**Task.** Three isolated $l=1$ shells have these Fermi energies $E$, measured from the uncoupled level, and spin-orbit couplings $\lambda$:

- P: $E=-1.0$ eV, $\lambda=0.4$ eV
- Q: $E=+1.0$ eV, $\lambda=0.4$ eV
- R: $E=-1.0$ eV, $\lambda=0.1$ eV

An orbital bias $\mu_o$ in the surroundings induces a spin $\delta S_y$ in each shell. The simple formula replaces $\delta S_y/\mu_o$ by $C_{yy}$, the spin-orbit correlation at the Fermi energy. Place the shells in panel (c) and order them by the formula's relative error, smallest first.

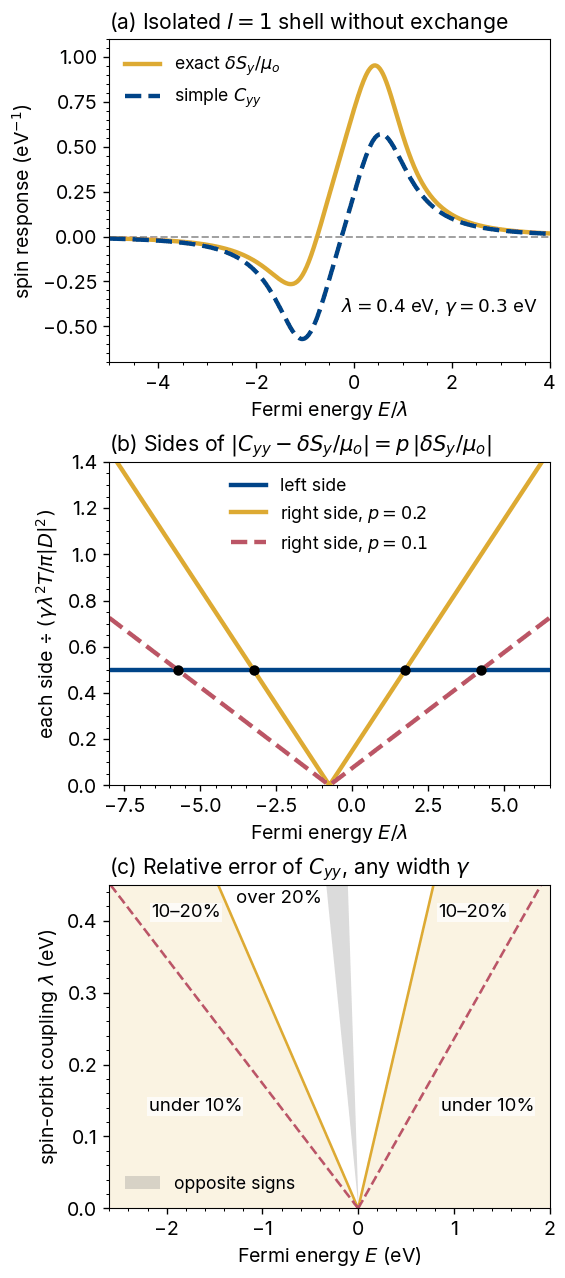

**Answer.** R, Q, P.

**Reasoning.** Each point falls in a different error region of (c). P and Q are equally far from $E=0$, yet a yellow boundary separates P from the better-described region, while Q lies inside it. The wedges lean to the left.

Panel (b) shows why. Both responses carry the same positive prefactor, which contains all the dependence on the level width $\gamma$. Dividing it out leaves two straight lines in $E/\lambda$ with equal slope, so their difference is constant: the blue level. The allowed error, a fraction $p$ of the exact response, is a V whose tip sits where that response vanishes. Find the tip on the axis: it is the zero of the yellow curve in (a), and the error is symmetric about it, not about $E=0$.

For 10% accuracy, the V must climb to 0.5 at slope 0.1, which takes 5 units of $E/\lambda$ on either side of the tip. The formula is therefore good to 10% for

$$E\le-5.75\,\lambda\quad\text{or}\quad E\ge4.25\,\lambda .$$

If 20% is enough, the distance halves, and the inner pair of dots marks the limits.

These limits hold for any $\gamma$ and positive $\lambda$, but only for an isolated shell without exchange splitting. In a model of exchange-split bands, $C_{yy}$ can miss the size of the response several times over even where its sign is right.